# Appendix A. Determinants with vanishing overlap: a zero pair used twice

In a matrix element between two determinants, a pair of orbitals with zero overlap supplies one contraction. The attempt in Section A.2 lets such a pair supply two, and it is wrong.

## A.1 Conventions and model

### Paired orbitals

The fermion operators $c_p^\dagger$ and $c_p$ refer to a finite orthonormal basis of spin orbitals, and $\hbar=1$. An orbital $b$ has components $b(p)=\langle p|b\rangle$ and is created by $c^\dagger(b)=\sum_p b(p)\,c_p^\dagger$. Two $N$-electron determinants,

$$|A\rangle=c^\dagger(a_1)\cdots c^\dagger(a_N)|0\rangle,\qquad |B\rangle=c^\dagger(b_1)\cdots c^\dagger(b_N)|0\rangle,$$

have the overlap $\Omega=\langle A|B\rangle=\det O$, where $O_{ij}=\langle a_i|b_j\rangle$. The singular value decomposition of $O$ provides a unitary transformation of each orbital set that makes $O$ diagonal. We choose the phases so that both transformations have determinant one. They then leave $|A\rangle$ and $|B\rangle$ unchanged, and

$$\langle a_i|b_j\rangle=d_i\,\delta_{ij},\qquad \Omega=\prod_i d_i. \tag{A1}$$

The $d_i$ may be complex, and their moduli are the singular values. A pair with $d_i=0$ is a *zero pair*. The zero pairs form a set $Z$ with $m$ members. Define

$$P_i=|b_i\rangle\langle a_i|,\qquad \tilde\Omega=\prod_{i\notin Z}d_i,\qquad W=\sum_{i\notin Z}\frac{P_i}{d_i}, \tag{A2}$$

with an empty product equal to one. Here $\tilde\Omega$ is the reduced overlap. The matrix $W$ is the pseudo-inverse transition density, since $W=\sum_{ij}|b_i\rangle (O^+)_{ij}\langle a_j|$ with $O^+$ the Moore–Penrose inverse of $O$.

The $k$-body matrix element, for $1\le k\le N$, is

$$\Gamma=\langle A|c_{p_1}^\dagger\cdots c_{p_k}^\dagger\,c_{q_k}\cdots c_{q_1}|B\rangle. \tag{A3}$$

For one-particle matrices $X_1,\dots,X_k$, the signed sum of full contractions is

$$C(X_1,\dots,X_k)=\sum_{\tau}\operatorname{sgn}\tau\prod_{\mu=1}^k (X_\mu)_{q_\mu p_{\tau(\mu)}}, \tag{A4}$$

where $\tau$ runs over the permutations of $k$ objects. Slot $\mu$ supplies the contraction that ends on $c_{q_\mu}$. Thus $C$ is a $k\times k$ determinant whose row $\mu$ comes from $X_\mu$, and it is linear in each slot.

For $m=0$ the generalised Wick theorem, derived in Section A.5 together with the singular cases, reads

$$\Gamma=\Omega\,C(\rho,\dots,\rho),\qquad \rho=\sum_{i=1}^N\frac{P_i}{d_i}. \tag{A5}$$

Write one- and two-body operators as $F=\sum f_{pq}c_p^\dagger c_q$ and $V=\frac12\sum u_{p_1p_2,q_1q_2}c_{p_1}^\dagger c_{p_2}^\dagger c_{q_2}c_{q_1}$, with $u$ symmetric under exchange of the two particles. The bilinear form $G(X,Y)=\sum u_{p_1p_2,q_1q_2}C(X,Y)$ is then symmetric, and (A5) gives

$$\langle A|F|B\rangle=\Omega\operatorname{tr}(f\rho),\qquad \langle A|V|B\rangle=\tfrac12\,\Omega\,G(\rho,\rho). \tag{A6}$$

### Three electrons on a Hubbard ring

On a periodic ring of $L\ge3$ sites, with $t>0$ and $U>0$,

$$H=-t\sum_{x,\sigma}\left(c_{x+1,\sigma}^\dagger c_{x\sigma}+\text{h.c.}\right)+V,\qquad V=U\sum_x n_{x\uparrow}n_{x\downarrow}. \tag{A7}$$

The pair interaction is $U\delta_{xx'}$, independent of spin. If $X_x$ denotes the $2\times2$ spin block of $X$ on site $x$, then

$$G(X,Y)=U\sum_x\left[\operatorname{tr}X_x\operatorname{tr}Y_x-\operatorname{tr}(X_xY_x)\right]. \tag{A8}$$

The determinant $|\Phi\rangle$ contains three plane waves, with wave numbers $K_1=0$ and $K_2=-K_3=2\pi/L$, each carrying its own spinor:

$$a_j(x)=\frac{e^{\mathrm iK_jx}}{\sqrt L}\,\chi_j,\qquad \chi_j=\frac{1}{\sqrt{1+|z_j|^2}}\begin{pmatrix}1\\ z_j\end{pmatrix}.$$

We take $|A\rangle=|\Phi\rangle$ and $|B\rangle=R(\theta)|\Phi\rangle$, with $R(\theta)=e^{-\mathrm i\theta S_z}$. The wave numbers are distinct, so the orbitals are already paired. With $r_{ij}=\chi_i^\dagger e^{-\mathrm i\theta\sigma_z/2}\chi_j$,

$$d_j=r_{jj}=\frac{e^{-\mathrm i\theta/2}+|z_j|^2e^{\mathrm i\theta/2}}{1+|z_j|^2}. \tag{A9}$$

The block of $P_j$ on any site is $e^{-\mathrm i\theta\sigma_z/2}\chi_j\chi_j^\dagger/L$. With $g=U/L$, equation (A8) becomes

$$G(P_i,P_j)=g\,(d_id_j-r_{ij}r_{ji})=g\,\kappa_{ij},\qquad \kappa_{ij}=\frac{|z_i-z_j|^2}{(1+|z_i|^2)(1+|z_j|^2)}. \tag{A10}$$

The assumed parameters of the model are $L$ = 6, $U/t$ = 4 and $(z_1,z_2,z_3)=(1,-\frac12,-\frac12)$. For these spinors

$$d_1=\cos\frac\theta2,\qquad d_2=d_3=\frac{4e^{-\mathrm i\theta/2}+e^{\mathrm i\theta/2}}{5},\qquad \kappa_{12}=\kappa_{13}=\frac9{10},\qquad \kappa_{23}=0. \tag{A11}$$

In $0\le\theta<2\pi$ the overlap has a single zero, at the special angle $\theta=\pi$. There $m=1$ and $d_2=d_3=-3\mathrm i/5$.

### Spin projection

The projector onto $S_z=M$ can be written as

$$\Pi_M=\frac1Q\sum_{l=0}^{Q-1}e^{\mathrm iM\theta_l}R(\theta_l),\qquad \theta_l=\frac{2\pi l}{Q},\qquad Q\ge4. \tag{A12}$$

On a state with $S_z=M'$ this geometric sum equals $\delta_{MM'}$, because $M-M'$ is an integer of modulus at most 3. The weights $w_M=\langle\Phi|\Pi_M|\Phi\rangle$ are the coefficients in $\Omega(\theta)=\sum_M w_Me^{-\mathrm iM\theta}$.

The projections with $M=\pm\frac32$ are quartets, $S=\frac32$. The projection with $M=\frac12$ has an amplitude proportional to $z_j$ for the reversal of spin $j$. The raising operator $S_+$ annihilates it because $z_1+z_2+z_3=0$, so it is a doublet, $S=\frac12$.

Every spin component of $|\Phi\rangle$ is an eigenstate of the hopping term with eigenvalue $E_0=-2t[1+2\cos(2\pi/L)]$. Since $H$ commutes with $S_z$, the energy expectation value of a normalised projected state is $E_M=E_0+V_M$, where

$$V_M=\frac{1}{Qw_M}\sum_{l=0}^{Q-1}e^{\mathrm iM\theta_l}h(\theta_l),\qquad h(\theta)=\langle\Phi|VR(\theta)|\Phi\rangle. \tag{A13}$$

For $\theta\ne\pi$, equations (A6), (A10) and (A11) give the interaction kernel

$$h(\theta)=g\,(\kappa_{12}d_3+\kappa_{13}d_2+\kappa_{23}d_1)=\tfrac95\,g\,d_2(\theta). \tag{A14}$$

We use $Q$ = 4. This grid contains $\theta=\pi$, where $\rho$ does not exist and (A6) cannot be evaluated as it stands.

## A.2 The wrong attempt

**This attempt is wrong, and so are the energies that it reaches.**

*Step 1.* Near $\theta=\pi$ put $\varepsilon=d_1$, and let $\tilde\Omega$ and $W$ denote the product and the sum (A2) over pairs 2 and 3. Then

$$\Omega=\varepsilon\,\tilde\Omega,\qquad \rho=\frac{P_1}{\varepsilon}+W. \tag{W1}$$

*Step 2.* In a one-body element the zero of the overlap cancels the pole of the density:

$$\langle A|F|B\rangle=\tilde\Omega\left[\operatorname{tr}(fP_1)+\varepsilon\operatorname{tr}(fW)\right]\longrightarrow\tilde\Omega\operatorname{tr}(fP_1). \tag{W2}$$

For the hopping term, $\operatorname{tr}(fP_1)=-2t\,d_1$ vanishes at $\theta=\pi$, in agreement with $E_0\,\Omega(\pi)=0$.

*Step 3.* The attempt reads (W2) as a rule: at a zero of the overlap, replace $\Omega$ by $\tilde\Omega$ and each contraction $\rho$ by $P_1$. Applied to the two-body element in (A6), this rule gives

$$h(\pi)\overset{\text{wrong}}{=}\tfrac12\,\tilde\Omega\,G(P_1,P_1). \tag{W3}$$

*Step 4.* By (A10), $G(P_1,P_1)=g\kappa_{11}=0$, so

$$h(\pi)\overset{\text{wrong}}{=}0. \tag{W4}$$

*Step 5.* The point $\theta=\pi$ now drops out of (A13). The other three grid points, evaluated with (A14), give the following **wrong** interaction energies.

| $M$ | $\frac32$ | $\frac12$ | $-\frac12$ | $-\frac32$ |
|---|---|---|---|---|
| wrong $V_M/t$ | 0.5625 | 1.6250 | 2.3333 | -9.0000 |

## A.3 The symptom

The fully polarised states give the error away. A state with $M=\pm\frac32$ contains three electrons of the same spin, so each operator $n_{x\uparrow}n_{x\downarrow}$ annihilates it, and $V_{3/2}=V_{-3/2}=0$. The attempt assigns an interaction energy to both states, and the two energies differ. One of them is negative, although $V$ is a sum of projectors multiplied by $U>0$ and has no negative expectation value.

Continuity locates the error on the grid. The operator $R(\theta)$ is a finite sum of projectors multiplied by $e^{-\mathrm iM\theta}$, so $h(\theta)$ is continuous. By (A14),

$$\lim_{\theta\to\pi}h(\theta)=-\mathrm i\eta,\qquad \eta=\tfrac95\cdot\tfrac35\,g, \tag{A15}$$

and $\eta/t$ = 0.720. The value (W4) puts a jump into this continuous function. The energies of the attempt consequently depend on $Q$, although (A12) is the same operator for every $Q\ge4$. The grid $Q=5$ misses $\theta=\pi$ and gives $V_{\pm3/2}=0$.

The plot below shows the real and imaginary parts of the kernel (A14) for $L$ = 6 and $U/t$ = 4, together with the imaginary parts that the attempt uses on the grid $Q$ = 4. Three of these points lie on the curve, but at $\theta=\pi$ the attempt puts zero where $\operatorname{Im}h$ passes smoothly through its minimum $-\eta$. The real part vanishes at that angle, so the jump is purely imaginary.

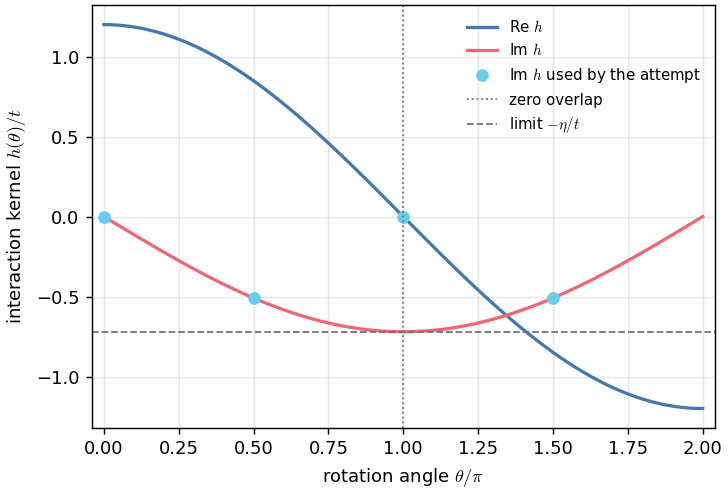

The sum rule $\sum_M w_MV_M=h(0)$ does not reveal the error. The value assigned to $h(\pi)$ enters it with the factor $\sum_M e^{\mathrm i\pi M}=0$, so the wrong energies satisfy it too.

## A.4 The faulty line

Equations (W1) and (W2) are correct. The faulty line is **(W3)**, in which the one zero pair supplies both contractions.

Its degree in the orbital $b_1$ is already wrong. Multiplying $b_1$ by a number $\lambda$ multiplies $|B\rangle$, and hence the matrix element, by $\lambda$. It leaves $d_1=0$ and $\tilde\Omega$ unchanged and turns $P_1$ into $\lambda P_1$. The right side of (W3) is therefore multiplied by $\lambda^2$. It describes the removal of two electrons from an orbital that holds one.

Inserting (W1) into (A6) shows which term was lost:

$$\tfrac12\,\Omega\,G(\rho,\rho)=\tilde\Omega\left[\frac{G(P_1,P_1)}{2\varepsilon}+G(P_1,W)+\frac{\varepsilon}{2}\,G(W,W)\right]. \tag{A16}$$

The overlap contains one factor $\varepsilon$, which cancels the pole of one contraction. Line (W3) keeps the coefficient of $1/\varepsilon$, whereas the limit is the term of order $\varepsilon^0$.

The coefficient of $1/\varepsilon$ vanishes for any interaction. If $P_i$ fills slot $\mu$ of (A4), row $\mu$ of the determinant is $b_i(q_\mu)$ times the vector $\big(a_i^*(p_1),\dots,a_i^*(p_k)\big)$. Two slots filled by the same $P_i$ give proportional rows, so

$$C(\dots,P_i,\dots,P_i,\dots)=0. \tag{A17}$$

For $k=2$ this is the cancellation of the direct term by the exchange term. The doubled pair thus adds no spurious amount of its own. The error arises because this vanishing term takes the place of $G(P_1,W)$, which couples the zero pair to the other electrons.

## A.5 The mended derivation

The derivation assumes the pairing (A1) and nothing about the values of the $d_i$.

**Removing $k$ orbitals.** The anticommutator $\{c_q,c^\dagger(b)\}=b(q)$ carries the annihilators through the ket:

$$c_{q_k}\cdots c_{q_1}|B\rangle=\sum_I s_I\,\det\!\left[b_{i_\nu}(q_\mu)\right]|B_I\rangle. \tag{A18}$$

The sum runs over subsets $I=\{i_1<\dots<i_k\}$. The determinant $|B_I\rangle$ lacks the orbitals in $I$, and $s_I$ is the sign of the permutation that moves them to the front. The bra in (A3) has the adjoint expansion, over subsets $J$, with $a$ and $p$ in place of $b$ and $q$.

**Overlap of the remainders.** The overlap $\langle A_J|B_I\rangle$ is the determinant of $O$ with rows $J$ and columns $I$ deleted. If $I\ne J$, some index belongs to $I$ but not to $J$. Its row remains while its diagonal element is deleted, so that row is zero. Hence

$$\langle A_J|B_I\rangle=\delta_{IJ}\prod_{l\notin I}d_l. \tag{A19}$$

**A formula without division.** The signs now occur as $s_I^2=1$, and

$$\Gamma=\sum_I\Big(\prod_{l\notin I}d_l\Big)\det\!\left[b_{i_\nu}(q_\mu)\right]\det\!\left[a_{i_\nu}^*(p_\mu)\right].$$

By (A4), $C(P_{i_1},\dots,P_{i_k})$ equals $\prod_\mu b_{i_\mu}(q_\mu)$ times the determinant of the $a^*$. Summing it over the orderings of $I$ builds the determinant of the $b$. Therefore

$$\Gamma=\sum_{i_1,\dots,i_k\ \text{distinct}}\Big(\prod_{l\notin\{i_1,\dots,i_k\}}d_l\Big)\,C(P_{i_1},\dots,P_{i_k}). \tag{A20}$$

In each term, each pair appears once: it either fills one slot or contributes its overlap $d_l$.

**Placing the zero pairs.** A zero pair that fills no slot contributes a factor zero. A surviving term must therefore place all $m$ zero pairs in slots, which is impossible for $m>k$. For $m\le k$ the indices are distinct, so each zero pair fills exactly one slot.

The weight of such a term is $\tilde\Omega$ divided by the $d_i$ of the nonzero pairs in the other $k-m$ slots. By (A17), terms in which these pairs repeat are zero, so their indices may be summed independently. Each of these sums produces $W$. The result is the generalised Wick theorem for any overlap:

$$\boxed{\;\Gamma=\begin{cases}\tilde\Omega\displaystyle\sum_{\text{placements}}C(X_1,\dots,X_k),& m\le k,\\ 0,& m>k.\end{cases}\;} \tag{A21}$$

A placement assigns the $m$ matrices $P_i$ with $i\in Z$ to $m$ different slots and puts $W$ in all the others. There are $k!/(k-m)!$ placements. For $m=0$ there is one, with $W=\rho$ and $\tilde\Omega=\Omega$, which proves (A5).

**One- and two-body operators.** Number the zero pairs first. For $k=2$ and $m=1$ or $2$ there are two placements. They contribute equally because $G$ is symmetric, and they cancel the factor $\frac12$ in $V$.

| $m$ | One-body element | Two-body element |
|---|---|---|
| 0 | $\tilde\Omega\operatorname{tr}(fW)$ | $\frac12\tilde\Omega\,G(W,W)$ |
| 1 | $\tilde\Omega\operatorname{tr}(fP_1)$ | $\tilde\Omega\,G(P_1,W)$ |
| 2 | 0 | $\tilde\Omega\,G(P_1,P_2)$ |
| 3 or more | 0 | 0 |

**The Slater–Condon rules.** Let both determinants be built from one orthonormal set, with their common orbitals in the same positions. Then $d_i=1$ for the common orbitals, the $m$ differing orbitals form the zero pairs, $\tilde\Omega=1$, and $W$ projects onto the common orbitals. Define $\langle ab\Vert cd\rangle=\langle ab|u|cd\rangle-\langle ab|u|dc\rangle$, so that $G(P_i,P_j)=\langle a_ia_j\Vert b_ib_j\rangle$. The table becomes

$$\langle A|F+V|B\rangle=\begin{cases}\sum_i\langle a_i|f|a_i\rangle+\sum_{i<j}\langle a_ia_j\Vert a_ia_j\rangle,& m=0,\\ \langle a_1|f|b_1\rangle+\sum_{j>1}\langle a_1a_j\Vert b_1a_j\rangle,& m=1,\\ \langle a_1a_2\Vert b_1b_2\rangle,& m=2,\\ 0,& m>2.\end{cases} \tag{A22}$$

These are the Slater–Condon rules. In this setting (W3) deletes the whole sum over $j$ from the rule for a single substitution.

**Where the faulty rule escapes detection.** Extend Step 3 by putting $P=\sum_{i\in Z}P_i$ in every slot. For $m=k$, equation (A17) removes the terms with a repeated pair, and the remaining $k!$ terms are the placements of (A21). A two-body test with two zero pairs is therefore passed. For $1\le m<k$ every term repeats a zero pair, and the rule returns zero whatever the true value.

## A.6 The size of the error on the ring

At $\theta=\pi$ the entry for $m=1$ replaces (W3):

$$h(\pi)=\tilde\Omega\,G(P_1,W)=d_2d_3\,g\left(\frac{\kappa_{12}}{d_2}+\frac{\kappa_{13}}{d_3}\right)=-\mathrm i\eta. \tag{A23}$$

This equals the limit (A15), so the kernel is continuous again. The attempt lost all of this matrix element.

Two other assumed choices of spinors realise the remaining singular entries at the same angle. For $(z_1,z_2,z_3)=(1,-1,0)$ there are two zero pairs, with $\tilde\Omega=-\mathrm i$ and $\kappa_{12}=1$. Then $h(\pi)=\tilde\Omega\,G(P_1,P_2)=-\mathrm ig$, whereas using either zero pair in both slots gives zero. For $z_j=e^{2\pi\mathrm i(j-1)/3}$ there are three zero pairs, and $h(\pi)=0$.

Spin algebra checks the mended energies. By (A10) and (A20), the kernel for any spinors is the matrix element of $g\sum_{i<j}(1-T_{ij})$ between product spin states, where $T_{ij}=\frac12(1+\boldsymbol\sigma_i\cdot\boldsymbol\sigma_j)$ exchanges two spins. For three spins,

$$g\sum_{i<j}(1-T_{ij})=g\left(\tfrac{15}{4}-\mathbf S^2\right), \tag{A24}$$

which is $3g$ for a doublet and zero for a quartet. For the original spinors, (A13) with (A14) and (A23) gives $V_{1/2}=3g$, $V_{-1/2}=2g$ and $V_{\pm3/2}=0$. The doublet and both quartets agree with (A24).

On any grid with even $Q$, the attempt omits the term $\theta_l=\pi$ from (A13). Its error, wrong minus correct, is

$$\delta V_M=-\frac{e^{\mathrm i\pi M}h(\pi)}{Qw_M}=(-1)^{M+1/2}\,\frac{\eta}{Qw_M}. \tag{A25}$$

For the assumed model with $Q$ = 4 the values are as follows.

| $M$ | $w_M$ | correct $V_M/t$ | wrong $V_M/t$ | $\delta V_M/t$ |
|---|---|---|---|---|
| $\frac32$ | 0.32 | 0 | 0.5625 | 0.5625 |
| $\frac12$ | 0.48 | 2.0000 | 1.6250 | -0.3750 |
| $-\frac12$ | 0.18 | 1.3333 | 2.3333 | 1.0000 |
| $-\frac32$ | 0.02 | 0 | -9.0000 | -9.0000 |

The error alternates in sign and is inversely proportional to the weight of the projected state. It is largest in magnitude for $M=-\frac32$, the smallest component of $|\Phi\rangle$.

With $E_0/t$ = -4.000, the projected doublet has $E_{1/2}/t$ = -2.000, while the attempt gives -2.375. The attempt misses 18.75 per cent of the interaction energy of this state.

The doublet–quartet splitting is $(E_{1/2}-E_{3/2})/t$ = 2.0000, while the attempt gives 1.0625, too small by 46.9 per cent. By (A25) this fractional error is

$$\frac{\delta V_{3/2}-\delta V_{1/2}}{3g}=\frac{\eta}{3gQ}\left(\frac1{w_{3/2}}+\frac1{w_{1/2}}\right). \tag{A26}$$

It is independent of $U$ and $L$, because $\eta$ is proportional to $g$ and the weights are fixed by the spinors. On even grids it falls as $1/Q$, and it first drops below one per cent at $Q$ = 188. With (A21) at the special angle, every grid with $Q\ge4$ gives the splitting $3U/L$.